# Plateau voltages of a lithiated CuO film from the phase rule

A CuO film that takes up lithium can hold its voltage constant while its composition changes. The phase rule tells when this happens, formation energies give the voltage, and the phase diagram gives the charge. The derivation below treats binary electrodes first, then ternary ones, and applies the result to Li–Cu–O.

## 1. Premises and conventions

1. Temperature $T$ and pressure $p$ are uniform and fixed. Surface energy and stored elastic energy are left out of the Gibbs energy.
2. The electrode is in internal equilibrium at each state of charge.
3. The counter electrode is lithium metal. The electrolyte passes Li⁺ ions, so the electrode exchanges lithium with the cell and keeps its other elements.
4. The current collector takes no part in the reactions.
5. $V$ is the open-circuit potential of the electrode minus that of the lithium metal.
6. Gibbs energies are counted from the pure elements at the same $T$ and $p$: Li metal, Cu metal and O₂ gas. Hence $\mu_{\rm Li}=0$ in lithium metal, $\mu_{\rm Cu}=0$ in copper metal, and $\mu_{\rm O}=0$ for half a mole of O₂ per mole of O.

The letter $F$ denotes the Faraday constant and $f$ the number of degrees of freedom. $C$ counts the independent components of the electrode, lithium included, and $P$ counts its phases.

## 2. Voltage measures the lithium potential

Let $dn$ moles of lithium pass reversibly from the metal into the electrode. The ions travel through the electrolyte and the electrons through the outer circuit, where the charge $F\,dn$ delivers the electrical work $FV\,dn$. At fixed $T$ and $p$ this work equals the decrease of the total Gibbs energy, which is $-(\mu_{\rm Li}-0)\,dn$. Therefore

$$V=-\frac{\mu_{\rm Li}}{F}. \tag{1}$$

A voltage plateau is thus a range of lithium content over which $\mu_{\rm Li}$ stays constant.

## 3. The phase rule at fixed temperature and pressure

Let $\mu_i$ be the chemical potentials with which the whole electrode is in equilibrium. Write the composition of phase $\alpha$ as a row $\nu^\alpha=(\nu_1^\alpha,\dots,\nu_C^\alpha)$, the moles of each component in one mole of formula units. Each phase present puts one condition on the potentials.

**Phase of variable composition.** Its Gibbs energy is $G=\sum_i N_i\mu_i$, and at fixed $T,p$ its differential is $dG=\sum_i\mu_i\,dN_i$. Subtracting this from the full differential of the sum leaves the Gibbs–Duhem equation $\sum_i N_i\,d\mu_i=0$. The $N_i$ are proportional to $\nu_i^\alpha$.

**Phase of fixed composition.** Forming one mole of it from components at potentials $\mu_i$ changes the Gibbs energy by $g^\alpha-\sum_i\nu_i^\alpha\mu_i$, where $g^\alpha$ is its molar Gibbs energy of formation. Equilibrium requires this change to vanish:

$$\sum_i\nu_i^\alpha\mu_i=g^\alpha. \tag{2}$$

Since $g^\alpha$ is constant at fixed $T,p$, differentiation gives $\sum_i\nu_i^\alpha\,d\mu_i=0$.

Both kinds of phase give the same linear condition. For $P$ phases there are $P$ such equations in the $C$ unknowns $d\mu_i$. If no composition row is a linear combination of the others, the solutions form a space of dimension

$$f=C-P. \tag{3}$$

For $P=C$ the only solution is $d\mu_i=0$ for every component. Then $\mu_{\rm Li}$ is fixed, and by (1) so is $V$. A binary electrode therefore has a plateau with two phases, and a ternary electrode has one with three phases whose compositions do not lie on a line.

The condition $P=C$ is sufficient but not necessary. Consider a ternary electrode with two phases of fixed composition, MX and Li$_y$MX, with $y>0$. Here $f=1$, yet subtracting their two equations leaves $y\,d\mu_{\rm Li}=0$. The voltage is constant because the two compositions lie on one line through the lithium corner.

## 4. Two phases: the common tangent

Take a host M, either one element or a framework whose internal ratio is frozen, so that $C=2$. Let $G(x)$ be the Gibbs energy of Li$_x$M per mole of M. A phase with $N_{\rm M}$ moles of host and $N_{\rm Li}=xN_{\rm M}$ has the total energy $N_{\rm M}\,G(N_{\rm Li}/N_{\rm M})$. Differentiating with respect to each amount gives

$$\mu_{\rm Li}=G'(x),\qquad \mu_{\rm M}=G(x)-x\,G'(x).$$

These are the slope of the tangent at $x$ and its intercept at $x=0$. Two phases $\alpha$ and $\beta$ in equilibrium share both potentials, so they share both slope and intercept: one line touches both curves. Equating the intercepts and solving for the common slope yields

$$\mu_{\rm Li}=\frac{G_\beta-G_\alpha}{x_\beta-x_\alpha},\qquad V=-\frac{G_\beta-G_\alpha}{(x_\beta-x_\alpha)F}, \tag{4}$$

with all quantities taken at the points of contact. For phases of fixed composition, equation (2) reads $\mu_{\rm M}+x\mu_{\rm Li}=G$ for each phase, and subtraction gives (4) again.

As an example, let the two curves be $G_\alpha=r_\alpha+k(x-a_\alpha)^2/2$ and $G_\beta=r_\beta+k(x-a_\beta)^2/2$, with the same curvature $k>0$. Equal slopes put both contact points at the same distance $\mu_{\rm Li}/k$ from their minima. The quadratic terms then cancel in (4), and the slope is $\mu_{\rm Li}=(r_\beta-r_\alpha)/(a_\beta-a_\alpha)$. In this example the curvature moves the ends of the plateau but not its voltage.

## 5. Three phases: the reaction voltage

Now let $C=3$, with three phases whose composition rows are independent. These rows span the whole composition space, so the row $e_{\rm Li}=(1,0,0)$ of pure lithium can be written in one way as

$$e_{\rm Li}=\sum_\alpha c_\alpha\,\nu^\alpha. \tag{5}$$

This is a balanced reaction. One mole of lithium consumes the phases with negative $c_\alpha$ and forms those with positive $c_\alpha$. Multiplying (5) by the column of potentials and using (2) gives

$$\mu_{\rm Li}=\sum_\alpha c_\alpha\,g^\alpha .$$

The right side is the reaction Gibbs energy per mole of lithium, because lithium metal contributes zero. If the reaction is written for $n$ moles of lithium, its Gibbs energy $\Delta G_r$ is $n$ times larger, and (1) becomes

$$V=-\frac{\Delta G_r}{nF}. \tag{6}$$

The reaction connects the three corner phases and lithium from the counter electrode. That lithium is a reactant, not a fourth phase of the electrode.

## 6. Which triangle is stable

A set of three phases fixes the potentials through (2). The set is stable if every other phase $\beta$ in the system satisfies

$$g^\beta-\sum_i\nu_i^\beta\mu_i>0. \tag{7}$$

To see this, take any mixture with amounts $b_\beta\ge0$ and the given total contents $N_i$. Its energy obeys

$$\sum_\beta b_\beta g^\beta\;\ge\;\sum_\beta b_\beta\sum_i\nu_i^\beta\mu_i=\sum_iN_i\mu_i .$$

For a total composition inside the triangle, the three corner phases can make up the contents with positive amounts, and by (2) their energy equals the right side. They therefore reach the minimum. Any mixture that contains another phase lies above it.

## 7. Capacity and the lever rule

Charging the electrode with lithium leaves the amounts of the other elements unchanged. In the composition triangle the overall point therefore moves on a straight line towards the lithium corner. By (5), each added mole of lithium changes the amount of phase $\alpha$ by the constant $c_\alpha$. The plateau ends when the first of the consumed phases runs out, which is where the line leaves the triangle.

For overall composition Li$_x$CuO the lithium atom fraction is $y=x/(2+x)$, so that

$$x=\frac{2y}{1-y}. \tag{8}$$

If the line enters a triangle at $x_0$ and leaves it at $x_1$, the plateau takes up $x_1-x_0$ lithium per CuO. Let $y_0$ and $y_1$ be the atom fractions at these two points. The lever rule in atom fractions reads

$$\frac{y-y_0}{y_1-y_0}=\frac{x-x_0}{x_1-x_0}\cdot\frac{2+x_1}{2+x}. \tag{9}$$

The left side is the share of atoms that belong to the end composition. The first factor on the right is the share of the plateau charge already passed. The second factor converts formula units to atoms, since one unit of Li$_x$CuO holds $2+x$ atoms. Lengths in the triangle must therefore be converted by (8) before they are read as charge.

## 8. The Li–Cu–O triangles crossed by CuO

The model system contains the phases Li, Cu, O₂, CuO, Cu₂O and Li₂O, the last three with fixed composition. Let $g_C$, $g_U$ and $g_L$ be the molar formation energies of CuO, Cu₂O and Li₂O.

**Triangle I: CuO, Cu₂O, Li₂O.** The equations (2) are

$$\mu_{\rm Cu}+\mu_{\rm O}=g_C,\qquad 2\mu_{\rm Cu}+\mu_{\rm O}=g_U,\qquad 2\mu_{\rm Li}+\mu_{\rm O}=g_L.$$

Subtracting the first from the second gives $\mu_{\rm Cu}=g_U-g_C$. The first then gives $\mu_{\rm O}=2g_C-g_U$, and the third gives $\mu_{\rm Li}=(g_L+g_U-2g_C)/2$. Thus

$$V_{\rm I}=\frac{2g_C-g_U-g_L}{2F},\qquad 2\,{\rm CuO}+2\,{\rm Li}\to{\rm Cu_2O}+{\rm Li_2O}. \tag{10}$$

Per lithium, one CuO is consumed. Starting from pure CuO, this plateau runs from $x=0$ to $x=1$.

**Triangle II: Cu₂O, Cu, Li₂O.** Copper metal sets $\mu_{\rm Cu}=0$, so $\mu_{\rm O}=g_U$ and $\mu_{\rm Li}=(g_L-g_U)/2$. Thus

$$V_{\rm II}=\frac{g_U-g_L}{2F},\qquad {\rm Cu_2O}+2\,{\rm Li}\to2\,{\rm Cu}+{\rm Li_2O}. \tag{11}$$

At $x=1$ there is half a Cu₂O per original CuO. It takes one more lithium, so this plateau runs from $x=1$ to $x=2$.

**Triangle III: Cu, Li₂O, Li.** Beyond $x=2$ lithium metal is itself a corner phase, so $\mu_{\rm Li}=0$ and $V=0$.

**Stability.** Applying (7) to each absent phase in triangles I and II gives these conditions:

| Absent phase | Triangle I | Triangle II |
|---|---|---|
| CuO | present | $g_C-g_U>0$ |
| Cu | $g_C-g_U>0$ | present |
| O₂ | $g_U-2g_C>0$ | $-g_U>0$ |
| Li | $V_{\rm I}>0$ | $V_{\rm II}>0$ |

In triangle III, $\mu_{\rm O}=g_L$, and the conditions are $g_C>g_L$, $g_U>g_L$ and $g_L<0$. All conditions hold together if $g_L<g_U<g_C$ and $2g_C<g_U<0$.

**The step between the plateaus.** Subtracting (11) from (10) gives

$$V_{\rm I}-V_{\rm II}=\frac{g_C-g_U}{F}. \tag{12}$$

The numerator is the Gibbs energy released by CuO + Cu → Cu₂O. The two plateaus are therefore separate, with the first one higher, exactly when Cu₂O is stable against CuO and Cu. At $x=1$ the electrode holds Cu₂O and Li₂O. There $P=2$ and $f=1$, so the voltage is free to fall from $V_{\rm I}$ to $V_{\rm II}$.

Equation (12) also shows what premise 4 protects. If the collector were copper and came to equilibrium with the film, with at least one Cu available per CuO, all CuO would turn into Cu₂O before lithiation. Plateau I would then be absent.

## 9. A check by direct minimisation

The same voltages follow without chemical potentials. For $0\le x\le2$, consider mixtures free of Li metal and O₂, and let $c$ be the moles of Cu metal per original CuO. All lithium is in $x/2$ moles of Li₂O. The balances of copper and oxygen then leave $x/2-c$ moles of Cu₂O and $1-x+c$ moles of CuO. The energy is

$$G(x,c)=(1-x+c)\,g_C+\left(\frac x2-c\right)g_U+\frac x2\,g_L. \tag{13}$$

Its derivative with respect to $c$ is $g_C-g_U$, which is positive when Cu₂O is stable. The minimum therefore has the smallest $c$ that keeps all amounts non-negative: $c=0$ for $x\le1$ and $c=x-1$ for $x\ge1$. The slopes of the minimum energy are

$$\frac{dG}{dx}=\frac{g_L+g_U-2g_C}{2}\quad(x<1),\qquad \frac{dG}{dx}=\frac{g_L-g_U}{2}\quad(1<x<2).$$

Divided by $-F$, they reproduce (10) and (11).

Equation (13) also covers a film in which Cu₂O fails to form. Setting its amount to zero gives $c=x/2$ and a single plateau from $x=0$ to $x=2$ at

$$\bar V=\frac{g_C-g_L}{2F}=\frac{V_{\rm I}+V_{\rm II}}2. \tag{14}$$

The single plateau delivers the same total electrical work as the two steps, because the initial and final phases are the same.

## 10. Numerical illustration

Consider a model CuO film on an inert collector. Its formation energies are assumed, round values: $g_C=$ −130 kJ/mol, $g_U=$ −150 kJ/mol and $g_L=$ −560 kJ/mol. They satisfy the stability conditions of section 8. The voltages below belong to this model.

| Range of $x$ in Li$_x$CuO | Phases | Voltage (V) |
|---|---|---|
| 0 to 1 | CuO, Cu₂O, Li₂O | 2.33 |
| 1 to 2 | Cu₂O, Cu, Li₂O | 2.12 |
| above 2 | Cu, Li₂O, Li | 0 |

The step at $x=1$ is 0.207 V. If Cu₂O does not form, (14) gives one plateau at 2.23 V. The first plateau is sensitive to the input for CuO: by (10), raising $g_C$ by 1 kJ/mol raises $V_{\rm I}$ by 10.4 mV, while $V_{\rm II}$ does not change.

The plot below shows the model voltage against the lithium content $x$, with the formation energies held at $g_C=$ −130 kJ/mol, $g_U=$ −150 kJ/mol and $g_L=$ −560 kJ/mol. With Cu₂O the voltage steps down at $x=1$; without it, the single plateau lies midway between the two levels. The areas under both courses from $x=0$ to $x=2$ are equal, as the equal electrical work requires.

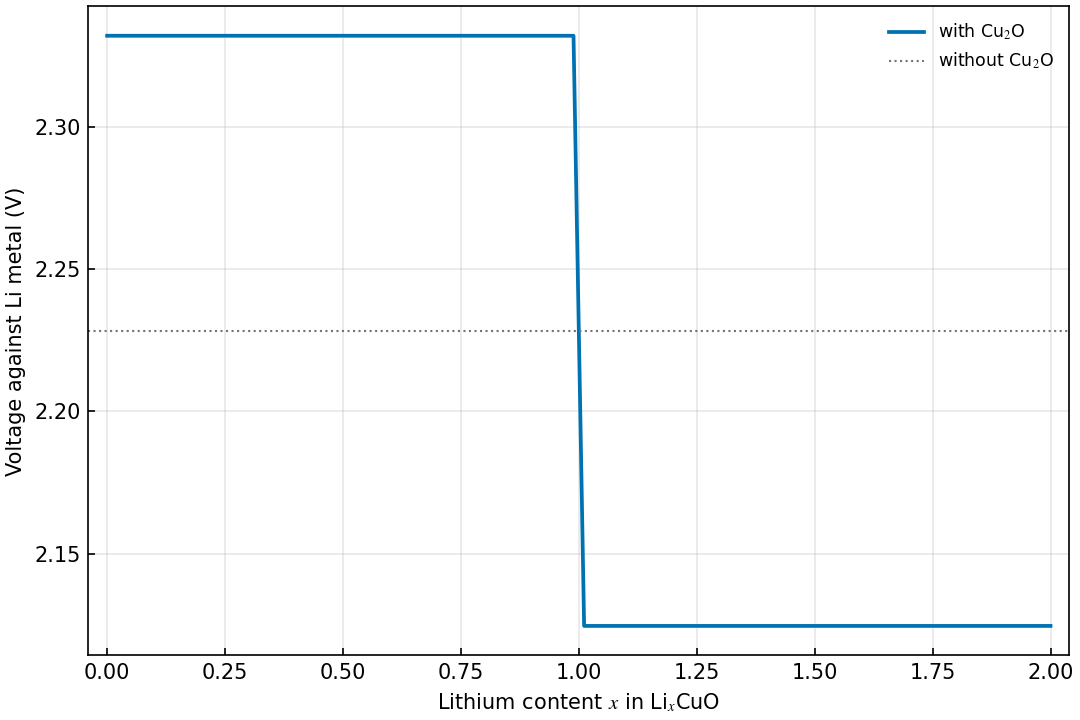

For the charge, let the film carry 0.05 mg of CuO per cm². With atomic masses of 63.546 amu for Cu and 15.999 amu for O, the mass of one formula unit is $m_{\rm CuO}=$ 79.545 amu. Each formula unit takes one lithium, and so one elementary charge $e$, on each of the first two plateaus. With the areal mass $w$, the charge per area and plateau is

$$q=\frac{e\,w}{m_{\rm CuO}},$$

which is 0.0606 C/cm². The two plateaus together deliver the reversible electrical work $q(V_{\rm I}+V_{\rm II})$, or 0.270 J/cm².

Halfway along the first plateau, at $x=1/2$, one original CuO has become 1/2 CuO, 1/4 Cu₂O and 1/4 Li₂O. The lithium atom fraction is then 1/5, while the plateau ends at 1/3. Half of the charge has thus covered 3/5 of the path in the composition triangle, as (9) requires.